# A leak that grows as the square

Light can polarize the nitrogen-15 nucleus of an NV centre in diamond, driving its spin up in a magnetic field near 52 mT. A down-flip undoes this. The figure shows a model with round parameters, slow pumping and an electron spin fully reset in each cycle.

Tilting the field mixes some spin-down into the protected spin-up state: an amplitude $-\epsilon$ in the excited state and $\eta$ in the ground state, both proportional to the small tilt $\theta$. The leak comes from their mismatch, $\eta-(-\epsilon)=\epsilon+\eta$. Its probability is $F(\epsilon+\eta)^2\propto\theta^2$, with $F$ a constant. Even a perfectly aligned field leaves a floor, $p_0$.

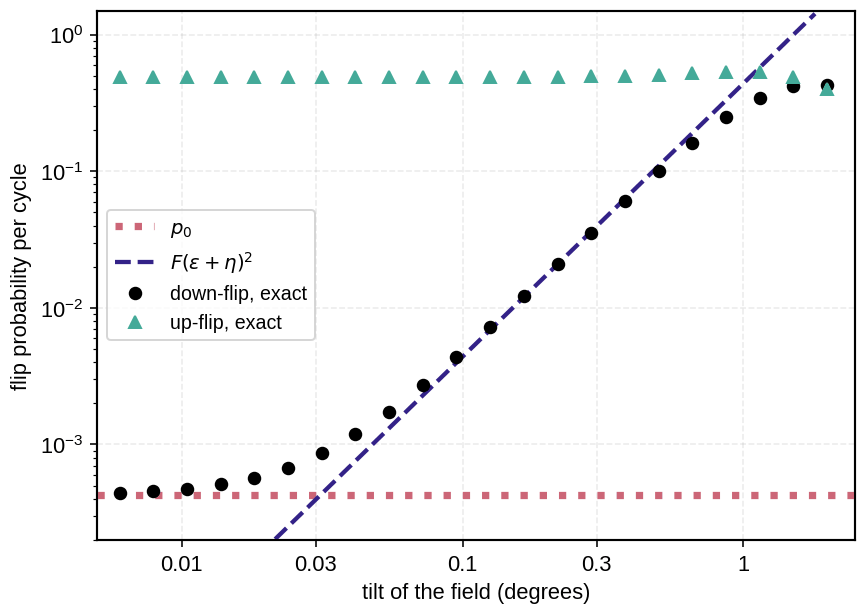

## Reading the law

Follow the dashed line one decade to the right: it climbs two. Where it crosses the dotted line, leak and floor are equal, and the black points run at twice the height of the crossing. Towards 1° they bend below the dashed line, and the small-angle law fails.

## Using it

Suppose another process raises the floor tenfold. At what tilt does the leak now match it?

The leak must grow by 10, so the tilt grows by $\sqrt{10}\approx3.2$. Multiply the tilt at the crossing by this factor: you should land near 0.1°, where the dashed line stands one decade above the dotted one.